\section*{Extremely asymmetric Bragg case near the critical angle}

\subsection*{1. Premises and geometry}

A perfect crystal fills $z>0$ and vacuum fills $z<0$. A plane wave of wavelength $\lambda$, wavenumber $K=2\pi/\lambda$ and time factor $e^{-i\omega t}$ arrives in the $xz$ plane at the glancing angle $\alpha_i$ to the surface. We seek the position, width and height of the Bragg reflection when $\alpha_i$ is comparable with the critical angle.

\begin{enumerate}
\item The crystal is nonmagnetic and does not absorb. Its real scalar susceptibility is periodic up to a flat surface, and three Fourier terms are kept:
\begin{equation}
\chi(\mathbf r)=\chi_0+\chi_h e^{i\mathbf h\cdot\mathbf r}+\chi_{\bar h}e^{-i\mathbf h\cdot\mathbf r},\qquad \chi_{\bar h}=\chi_h^*,\qquad \chi_0<0 .
\end{equation}
Define $\theta_c=\sqrt{|\chi_0|}$ and the mean refractive index $n=\sqrt{1-\theta_c^2}$.
\item The vector $\mathbf h$ lies in the $xz$ plane and the electric field $E$ points along $y$ ($\sigma$ polarisation). The field is then free of divergence and obeys $\nabla^2E+K^2(1+\chi)E=0$.
\item Each Bloch wave consists of two plane waves, $\mathbf k_0$ and $\mathbf k_h=\mathbf k_0+\mathbf h$.
\item The reflecting planes, of spacing $d$, are inclined to the surface by $\varphi$, with $0<\varphi<\pi/2$ and $\sin2\varphi$ of order one.
\item $\theta_c\ll1$ and $|\chi_h|$ is of order $\theta_c^2$. The angle $\alpha_i$ and the angle $\alpha>0$ defined below are at most of order $\theta_c$. Order symbols refer to $\theta_c\to0$ at fixed $\varphi$.
\end{enumerate}

The kinematic Bragg angle follows from $H\equiv\lambda/d=2\sin\theta_B$. The kinematic glancing angles of incidence and exit are
\begin{equation}
\alpha=\theta_B-\varphi,\qquad \beta=\theta_B+\varphi=2\varphi+\alpha .
\end{equation}
Thus $\alpha$ is set by the wavelength, $\lambda=2d\sin(\varphi+\alpha)$, and $\sin\beta$ is of order one. Write $\mathbf h=-K(g,0,\psi)$, with
\begin{equation}\label{eq:geom}
g=H\sin\varphi=\cos\alpha-\cos\beta,\qquad \psi=H\cos\varphi=\sin\alpha+\sin\beta .
\end{equation}

\subsection*{2. The quartic dispersion relation}

The surface conserves the tangential wave vector up to the tangential part of $\mathbf h$. Hence
\begin{equation}
\mathbf k_0=K(\cos\alpha_i,\,0,\,u),\qquad \mathbf k_h=K(\cos\alpha_i-g,\,0,\,u-\psi),
\end{equation}
with $u$ unknown. In units of $K$, the normal wave numbers belonging to these two tangential components are, in vacuum,
\begin{equation}\label{eq:gammas}
\gamma_0=\sin\alpha_i,\qquad \gamma_h=\sqrt{1-(\cos\alpha_i-g)^2},
\end{equation}
and, in a uniform medium of index $n$,
\begin{equation}\label{eq:qs}
q_0=\sqrt{\gamma_0^2-\theta_c^2},\qquad q_h=\sqrt{\gamma_h^2-\theta_c^2}.
\end{equation}
Insert $E=D_0e^{i\mathbf k_0\cdot\mathbf r}+D_he^{i\mathbf k_h\cdot\mathbf r}$ into the wave equation and collect the two exponentials:
\begin{equation}\label{eq:two}
\xi_0D_0=\chi_{\bar h}D_h,\qquad \xi_hD_h=\chi_hD_0,
\end{equation}
where
\begin{equation}
\xi_0=\frac{\mathbf k_0^2}{K^2}-n^2=u^2-q_0^2,\qquad \xi_h=\frac{\mathbf k_h^2}{K^2}-n^2=(u-\psi)^2-q_h^2 .
\end{equation}
A nonzero solution requires $\xi_0\xi_h=|\chi_h|^2$, that is
\begin{equation}\label{eq:quartic}
\left(u^2-q_0^2\right)\left[(u-\psi)^2-q_h^2\right]=|\chi_h|^2 .
\end{equation}
No angle has been expanded so far. Each root has the amplitude ratio
\begin{equation}\label{eq:X}
X=\frac{D_h}{D_0}=\frac{\xi_0}{\chi_{\bar h}}=\frac{\chi_h}{\xi_h}.
\end{equation}

The energy flux along $z$ is proportional to $\operatorname{Im}(E^*\partial_zE)$. Averaging over $x$ removes the cross terms, since $g\neq0$, and leaves a positive multiple of
\begin{equation}\label{eq:J}
J=\operatorname{Re}u+(\operatorname{Re}u-\psi)|X|^2 .
\end{equation}
By \eqref{eq:two}, $\xi_0|D_0|^2$ and $\xi_h|D_h|^2$ are complex conjugates. The imaginary part of their sum therefore vanishes, which gives $J\operatorname{Im}u=0$: a complex root carries no energy into the crystal.

No source lies at $z\to\infty$. A root is therefore \emph{admitted} if it decays inwards, $\operatorname{Im}u>0$, or if it is real with $J>0$.

\subsection*{3. Reduction to a cubic}

For $\chi_h=0$ the roots of \eqref{eq:quartic} are $q_0$, $-q_0$, $p\equiv\psi-q_h$ and $\psi+q_h$. From \eqref{eq:geom} and \eqref{eq:gammas},
\begin{equation}
\gamma_h^2=1-(\cos\beta+\cos\alpha_i-\cos\alpha)^2=\sin^2\beta+(\alpha_i^2-\alpha^2)\cos\beta+O(\theta_c^4),
\end{equation}
so that
\begin{equation}\label{eq:p}
p=\alpha+\frac{\theta_c^2-(\alpha_i^2-\alpha^2)\cos\beta}{2\sin\beta}+O(\theta_c^3)=\alpha+O(\theta_c^2).
\end{equation}
Three roots are thus at most of order $\theta_c$. The fourth, $u_2\simeq\psi+q_h\simeq2\sin\beta$, is isolated and stays real under the weak coupling. Both terms of \eqref{eq:J} are positive for it, so it is admitted.

For the three small roots,
\begin{equation}\label{eq:xih}
\xi_h=(u-p)(u-\psi-q_h)=-2\sin\beta\,(u-p)\,[1+O(\theta_c)] .
\end{equation}
The factor $u^2-q_0^2$ is kept whole, because both of its zeros are small. With $s\equiv q_0^2\simeq\alpha_i^2-\theta_c^2$, the quartic becomes
\begin{equation}\label{eq:cubic}
(u^2-s)(u-p)=-\varepsilon,\qquad \varepsilon=\frac{|\chi_h|^2}{2\sin\beta},
\end{equation}
or
\begin{equation}\label{eq:S}
s=S(u)\equiv u^2+\frac{\varepsilon}{u-p}.
\end{equation}
When the crystal is rocked, $dq_0/d\alpha_i=\alpha_i/q_0$, whereas \eqref{eq:p} gives $dp/d\alpha_i=-\alpha_i\cot\beta$. The second rate is smaller by a factor $O(\theta_c)$, so $p$ is held constant across the reflection.

Equations \eqref{eq:X} and \eqref{eq:xih} give, to leading order,
\begin{equation}\label{eq:X2}
|X|^2\sin\beta=\frac{\varepsilon}{2|u-p|^2}.
\end{equation}
For a real small root, \eqref{eq:J} with $\psi-u\simeq\sin\beta$ then reads
\begin{equation}
J=u-\frac{\varepsilon}{2(u-p)^2}=\tfrac12S'(u).
\end{equation}
A real small root is admitted where $S$ rises.

\subsection*{4. The refraction shift}

Define the Bragg position $\alpha_B$ as the value of $\alpha_i$ at which the uncoupled roots $q_0$ and $p$ coincide. Section 5 shows that for $\alpha\gg\alpha_*$, with $\alpha_*$ given by \eqref{eq:astar}, it is the centre of the reflection. At this point $|\mathbf k_0|=|\mathbf k_h|=nK$, so Bragg's law holds inside the medium with an angle $\theta'$ given by $n\sin\theta'=\sin\theta_B$. The internal glancing angle is $\theta'-\varphi$, and conservation of the tangential wave vector requires $\cos\alpha_B=n\cos(\theta'-\varphi)$. Squaring,
\begin{equation}\label{eq:snell}
\sin^2\alpha_B=\theta_c^2+n^2\sin^2(\theta'-\varphi).
\end{equation}
Expansion of the internal Bragg law gives $\theta'-\varphi=\alpha+\tfrac12\theta_c^2\tan\theta_B+O(\theta_c^4)$. Hence, with errors $O(\theta_c^2)$,
\begin{equation}\label{eq:shift}
\alpha_B=\sqrt{\alpha^2+\theta_c^2},\qquad \Delta\equiv\alpha_B-\alpha=\sqrt{\alpha^2+\theta_c^2}-\alpha .
\end{equation}
Since $d\Delta/d\alpha=\alpha/\alpha_B-1<0$, the shift grows as $\alpha$ decreases. It saturates at $\Delta\to\theta_c$ for $\alpha\to0$, where the refracted wave runs along the surface and the incident wave stands at the critical angle.

\subsection*{5. The stop band and the acceptance}

Two real roots merge and turn complex at a stationary value of $S$. The condition $S'=0$ is
\begin{equation}\label{eq:stat}
2u(u-p)^2=\varepsilon .
\end{equation}
The left side is negative for $u<0$. On $0<u<p$ it has one maximum, $8p^3/27$ at $u=p/3$. For $u>p$ it rises from zero without bound. There are therefore three solutions if $8p^3/27>\varepsilon$, that is, with $p\simeq\alpha$, if
\begin{equation}\label{eq:astar}
\alpha>\alpha_*=\tfrac32\,\varepsilon^{1/3}=\frac32\left(\frac{|\chi_h|^2}{2\sin\beta}\right)^{1/3}.
\end{equation}
As $\alpha_*=O(\theta_c^{4/3})$, the point $\alpha=\theta_c$ lies in this range for small $\theta_c$.

Let $\alpha>\alpha_*$ and follow $S$ with increasing $u$. It falls from $+\infty$ to a minimum $s_c$, rises to a maximum $s_-$, and falls to $-\infty$ at the pole $u=p$. Beyond the pole it falls from $+\infty$ to a minimum $s_+$ and rises again. The maximum lies in $0<u<p$ and the second minimum in $u>p$, so \eqref{eq:S} gives $s_c<s_-<p^2<s_+$. Two cases result.
\begin{itemize}
\item For $s_c<s<s_-$ and for $s>s_+$ there are three real roots. One of them lies on a rising branch.
\item For $s<s_c$ and for $s_-<s<s_+$ there is one real root, on a falling branch, and a complex pair. One member of the pair decays inwards.
\end{itemize}
In both cases a single small root is admitted; call it $u_1$. The range $s<s_c$ is that of total external reflection. The range $s_-<s<s_+$ is the Bragg stop band, and its full width in $\alpha_i$ is the \emph{acceptance} $w$.

At $\alpha=\alpha_*$ the values $s_c$ and $s_-$ coincide, and for smaller $\alpha$ the two ranges form one. The upper edge persists. For $p=0$ it lies at $s_+=3(\varepsilon/2)^{2/3}$, that is at $\alpha_i=\theta_c[1+O(\theta_c^{2/3})]$, so this edge also tends to the critical angle.

Now take $\alpha\gg\alpha_*$ and put $u=p+v$:
\begin{equation}
S=p^2+2pv+\frac{\varepsilon}{v}+v^2 .
\end{equation}
For $|v|\ll p$ the last term is small against the second. The stationary points are then $v=\pm\delta$, with
\begin{equation}\label{eq:delta}
\delta=\sqrt{\frac{\varepsilon}{2\alpha}}=\frac{|\chi_h|}{2\sqrt{\alpha\sin\beta}},\qquad \frac{\delta}{\alpha}=\sqrt{\frac{4}{27}}\left(\frac{\alpha_*}{\alpha}\right)^{3/2}\ll1 .
\end{equation}
The second relation confirms the neglect of $v^2$. The edges are
\begin{equation}\label{eq:edges}
s_\pm=p^2\pm4p\delta,\qquad\text{or}\qquad q_0=p\pm2\delta .
\end{equation}
They lie symmetrically about $q_0=p$, so the band is centred on $\alpha_B$. Its width is $4\delta$ in $q_0$. Multiplication by $d\alpha_i/dq_0=\alpha/\alpha_B$ converts it to the external angle:
\begin{equation}\label{eq:w}
w=\frac{4\alpha\delta}{\alpha_B}=\frac{2|\chi_h|}{\sqrt{\sin\beta}}\,\sqrt{\frac{\alpha}{\alpha^2+\theta_c^2}} .
\end{equation}

Tuning $\alpha$ over a range of order $\theta_c$ changes $\lambda$ by a fraction of order $\theta_c\cot\varphi$. Take the susceptibilities to vary as a power of $\lambda$. Then $\theta_c$, $|\chi_h|$ and $\sin\beta$ are constant to leading order, and
\begin{equation}
\frac{d}{d\alpha}\,\frac{\alpha}{\alpha^2+\theta_c^2}=\frac{\theta_c^2-\alpha^2}{(\alpha^2+\theta_c^2)^2}
\end{equation}
shows that the acceptance has its maximum at $\alpha=\theta_c$. There
\begin{equation}\label{eq:wmax}
w_{\max}=|\chi_h|\sqrt{\frac{2}{\theta_c\sin\beta}},\qquad \alpha_B=\sqrt2\,\theta_c,\qquad \Delta=(\sqrt2-1)\,\theta_c .
\end{equation}

Suppose instead that $q_0=\sqrt{\alpha_i^2-\theta_c^2}$ is linearised in $\alpha_i-\alpha$ and $\theta_c^2$, to $q_0\simeq\alpha_i-\theta_c^2/(2\alpha)$. The edges \eqref{eq:edges} then give
\begin{equation}\label{eq:lin}
\Delta_{\rm lin}=\frac{\theta_c^2}{2\alpha},\qquad w_{\rm lin}=4\delta=\frac{2|\chi_h|}{\sqrt{\alpha\sin\beta}} .
\end{equation}
These are the leading terms of \eqref{eq:shift} and \eqref{eq:w} for small $\theta_c/\alpha$, and both diverge as $\alpha\to0$. The internal width $4\delta$ does grow as $\alpha^{-1/2}$. Refraction, however, compresses it by the factor $w/w_{\rm lin}=\alpha/\alpha_B$, which is proportional to $\alpha$ for $\alpha\ll\theta_c$. The competition of these two factors produces the maximum.

\subsection*{6. Fresnel boundary conditions and the reflectivity}

The vacuum field contains the incident, specular and diffracted waves:
\begin{equation}
E=e^{iKx\cos\alpha_i}\left(e^{iK\gamma_0z}+r_se^{-iK\gamma_0z}\right)+r_h\,e^{iK[x(\cos\alpha_i-g)-\gamma_hz]} .
\end{equation}
The crystal field is the sum of the two admitted Bloch waves $j=1,2$, with $D_0=A_j$ and $D_h=X_jA_j$. The tangential electric and magnetic fields are continuous at $z=0$, hence so are $E$ and $\partial_zE$. This holds for each tangential component separately:
\begin{align}
1+r_s&=A_1+A_2, & \gamma_0(1-r_s)&=u_1A_1+u_2A_2,\label{eq:bc0}\\
r_h&=X_1A_1+X_2A_2, & -\gamma_hr_h&=\sum_j(u_j-\psi)X_jA_j .\label{eq:bch}
\end{align}
Eliminating $r_s$ and $r_h$,
\begin{equation}\label{eq:elim}
\sum_j(\gamma_0+u_j)A_j=2\gamma_0,\qquad \sum_j(u_j-\psi+\gamma_h)X_jA_j=0 .
\end{equation}
In the second sum, the bracket for $j=1$ equals $(u_1-p)+(\gamma_h-q_h)=O(\theta_c)$, while that for $j=2$ is close to $2\sin\beta$. Thus $X_2A_2=O(\theta_c)X_1A_1$. By \eqref{eq:X}, $X_1$ is at most of order one and $X_2$ is of order $\theta_c^{-2}$, so $A_2=O(\theta_c^3)A_1$. The second Bloch wave drops out at leading order, leaving
\begin{equation}
r_s=\frac{\gamma_0-u_1}{\gamma_0+u_1},\qquad r_h=\frac{2\gamma_0X_1}{\gamma_0+u_1}.
\end{equation}
The reflectivities are ratios of normal fluxes:
\begin{equation}\label{eq:R}
R_s=|r_s|^2,\qquad R_h=\frac{\gamma_h}{\gamma_0}|r_h|^2=\frac{4\gamma_0\gamma_h|X_1|^2}{|\gamma_0+u_1|^2}.
\end{equation}
In the stop band $J=0$, so $\gamma_h|X_1|^2\simeq\operatorname{Re}u_1$ and
\begin{equation}
R_h=\frac{4\gamma_0\operatorname{Re}u_1}{|\gamma_0+u_1|^2}=1-R_s .
\end{equation}
The diffracted and specular beams share the whole incident flux.

For the line shape define
\begin{equation}
\eta=\frac{q_0-p}{2\delta}\simeq\frac{2(\alpha_i-\alpha_B)}{w},
\end{equation}
and take $\alpha\gg\alpha_*$ and $|\eta|\delta\ll\alpha$. Then $u^2-s\simeq2\alpha(u-q_0)$ near $u=p$, and \eqref{eq:cubic} reduces to $v^2-2\eta\delta v+\delta^2=0$. The admitted root has $\operatorname{Im}v>0$ if it is complex, and $|v|>\delta$ if it is real, since $S$ rises there:
\begin{equation}
\frac{u_1-p}{\delta}=\begin{cases}\eta+i\sqrt{1-\eta^2}, & |\eta|\le1,\\ \eta+\operatorname{sgn}(\eta)\sqrt{\eta^2-1}, & |\eta|>1 .\end{cases}
\end{equation}
By \eqref{eq:X2} and \eqref{eq:delta}, $\gamma_h|X_1|^2\simeq\alpha\delta^2/|u_1-p|^2$. In the remaining factors of \eqref{eq:R} put $\gamma_0\simeq\alpha_B$ and $u_1\simeq\alpha$. The result is
\begin{equation}\label{eq:profile}
R_h=T\times\begin{cases}1, & |\eta|\le1,\\ \left(|\eta|-\sqrt{\eta^2-1}\right)^2, & |\eta|>1,\end{cases}\qquad T=\frac{4\alpha\alpha_B}{(\alpha+\alpha_B)^2}.
\end{equation}
The acceptance $w$ is therefore the width of a plateau, whose height $T$ is the Fresnel transmittance of the surface. At the maximum of the acceptance $T=12\sqrt2-16=0.971$. For $\alpha_*\ll\alpha\ll\theta_c$ the height falls as $4\alpha/\theta_c$, and the specular beam takes the rest.

Equation \eqref{eq:shift} holds under premises 1 to 5. Equations \eqref{eq:w}, \eqref{eq:wmax} and \eqref{eq:profile} need $\alpha\gg\alpha_*$ in addition.

\subsection*{7. Band edges without expansion}

The edges also follow from \eqref{eq:quartic} with one real unknown. Its real solutions are parametrised by $\xi_0=|\chi_h|t$ and $\xi_h=|\chi_h|/t$. Let $k_\parallel$ and $k_\perp$ be the components of $\mathbf k_0/K$ along $-\mathbf h$ and perpendicular to it. From $\xi_0-\xi_h=2Hk_\parallel-H^2$ and $k_\parallel^2+k_\perp^2=n^2+\xi_0$,
\begin{equation}
k_\parallel=\frac H2+\frac{|\chi_h|}{2H}\left(t-\frac1t\right),\qquad k_\perp=\sqrt{n^2+|\chi_h|t-k_\parallel^2}.
\end{equation}
Rotation to the surface axes gives
\begin{equation}\label{eq:rot}
\cos\alpha_i=k_\parallel\sin\varphi+k_\perp\cos\varphi,\qquad u=k_\parallel\cos\varphi-k_\perp\sin\varphi .
\end{equation}
An edge is a double root of the quartic. There $u\xi_h+(u-\psi)\xi_0=0$, or
\begin{equation}\label{eq:double}
u\,(1+t^2)=\psi\,t^2 .
\end{equation}
For $\alpha\gg\alpha_*$, the solutions near $t=+\sqrt{\alpha/\sin\beta}$ and $t=-\sqrt{\alpha/\sin\beta}$, inserted in \eqref{eq:rot}, give the lower and the upper edge. Their midpoint minus $\alpha$ is denoted $\Delta_{\rm q}$, and their separation $w_{\rm q}$.

\subsection*{8. Illustration: a model of Si 113 on a (001) surface}

Take a nonabsorbing two-wave model of silicon with the diamond structure. The lattice parameter $a=0.54$ nm and the atomic scattering factors $f_0=14$ and $f_{113}=8$ are assumed, the latter two real and independent of wavelength. All results below belong to this model.

Thomson scattering, with the classical electron radius $r_e$, gives
\begin{equation}
\theta_c^2=\frac{r_e\lambda^2}{\pi a^3}\,8f_0,\qquad |\chi_h|=\frac{r_e\lambda^2}{\pi a^3}\,4\sqrt2\,f_{113}.
\end{equation}
Here the cell holds eight atoms, and its two face-centred sublattices give $|F_{113}|=4f_{113}|1+e^{-5\pi i/2}|=4\sqrt2\,f_{113}$. Hence $|\chi_h|/\theta_c^2=0.404$.

The geometry is fixed by $d=a/\sqrt{11}$ and $\cos\varphi=3/\sqrt{11}$, so $\varphi=25.24^\circ$. The angle $\alpha$ vanishes at $\lambda=2d\sin\varphi=0.1389$ nm, a photon energy of 8.93 keV. At this wavelength $\theta_c=3.51$ mrad and $\alpha_*=0.378$ mrad. Longer wavelengths give the five settings below, each evaluated with its own $\theta_c$, $|\chi_h|$ and $\beta$. The ratio $\delta/\alpha$ is largest in the first row, where it is 0.090.

\begin{center}
\begin{tabular}{ccc|ccc|ccc|c}
$\alpha$ & $\lambda$ & $\theta_c$ & $\Delta$ & $\Delta_{\rm q}$ & $\Delta_{\rm lin}$ & $w$ & $w_{\rm q}$ & $w_{\rm lin}$ & $T$\\
mrad & nm & mrad & mrad & mrad & mrad & $\mu$rad & $\mu$rad & $\mu$rad & \\
\hline
1.0 & 0.1391 & 3.51 & 2.654 & 2.656 & 6.176 & 98.3 & 98.2 & 359.3 & 0.675\\
2.0 & 0.1394 & 3.52 & 2.050 & 2.052 & 3.101 & 125.9 & 125.7 & 255.0 & 0.885\\
3.5 & 0.1399 & 3.53 & 1.473 & 1.475 & 1.783 & 136.4 & 136.1 & 193.9 & 0.970\\
7.0 & 0.1409 & 3.56 & 0.853 & 0.855 & 0.905 & 123.8 & 123.1 & 138.9 & 0.997\\
14.0 & 0.1430 & 3.61 & 0.458 & 0.461 & 0.466 & 97.6 & 96.5 & 100.8 & 1.000
\end{tabular}
\end{center}

The closed forms \eqref{eq:shift} and \eqref{eq:w} agree with the quartic within 2 per cent in every row. In the first row the shift is still below $\theta_c$, whereas $\Delta_{\rm lin}$ exceeds $\theta_c$ and $w_{\rm lin}$ exceeds $w$ by the factor $\alpha_B/\alpha=3.7$.

The plot below shows $w$ and $w_{\rm lin}$ for this model as the wavelength tunes $\alpha$ at fixed $\varphi=25.24^\circ$, with the five values of $w_{\rm q}$ as points. The two curves approach each other for $\alpha\gg\theta_c$. As $\alpha$ decreases, $w_{\rm lin}$ keeps rising, whereas $w$ passes through its maximum at $\alpha\simeq\theta_c$ and then falls, in agreement with the quartic.

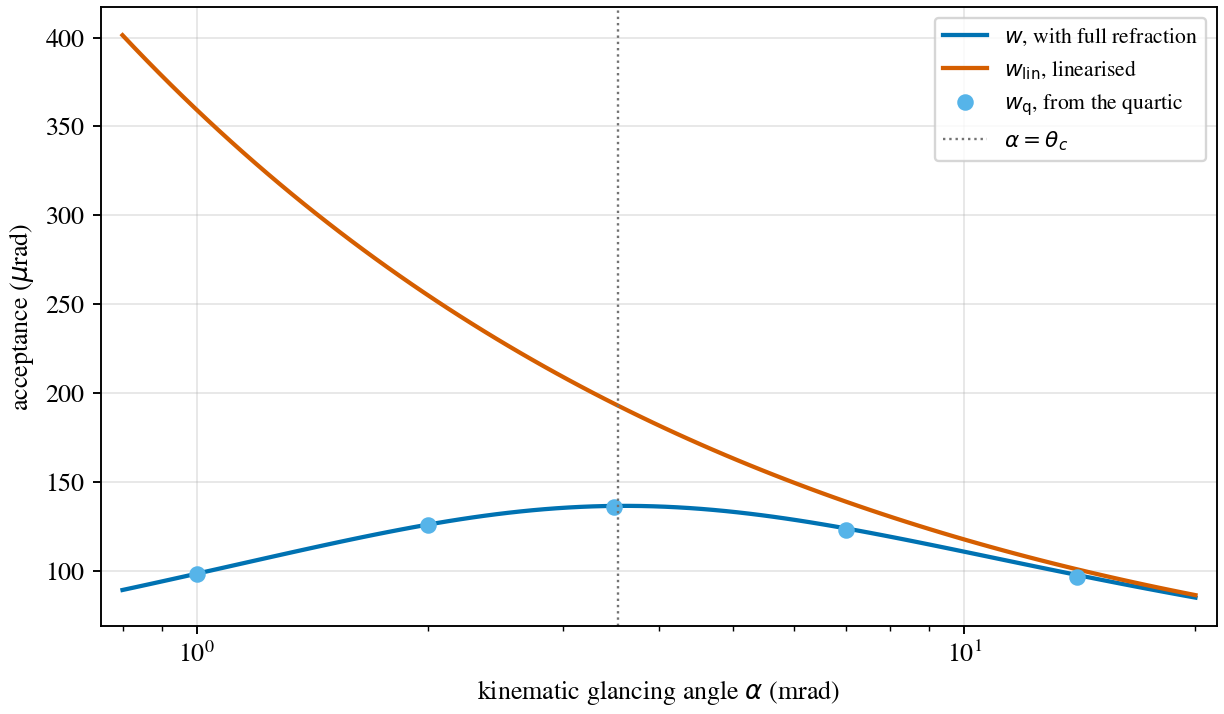

The acceptance is largest in the third row, where $\alpha$ is closest to $\theta_c$ and \eqref{eq:wmax} gives $w_{\max}=136.4$ $\mu$rad. At the Bragg position \eqref{eq:snell} of that row, the full conditions \eqref{eq:bc0} and \eqref{eq:bch} with both admitted roots of the quartic give $R_h=0.970$ and $R_s=0.030$, to be compared with $T=0.970$ and $1-T=0.030$.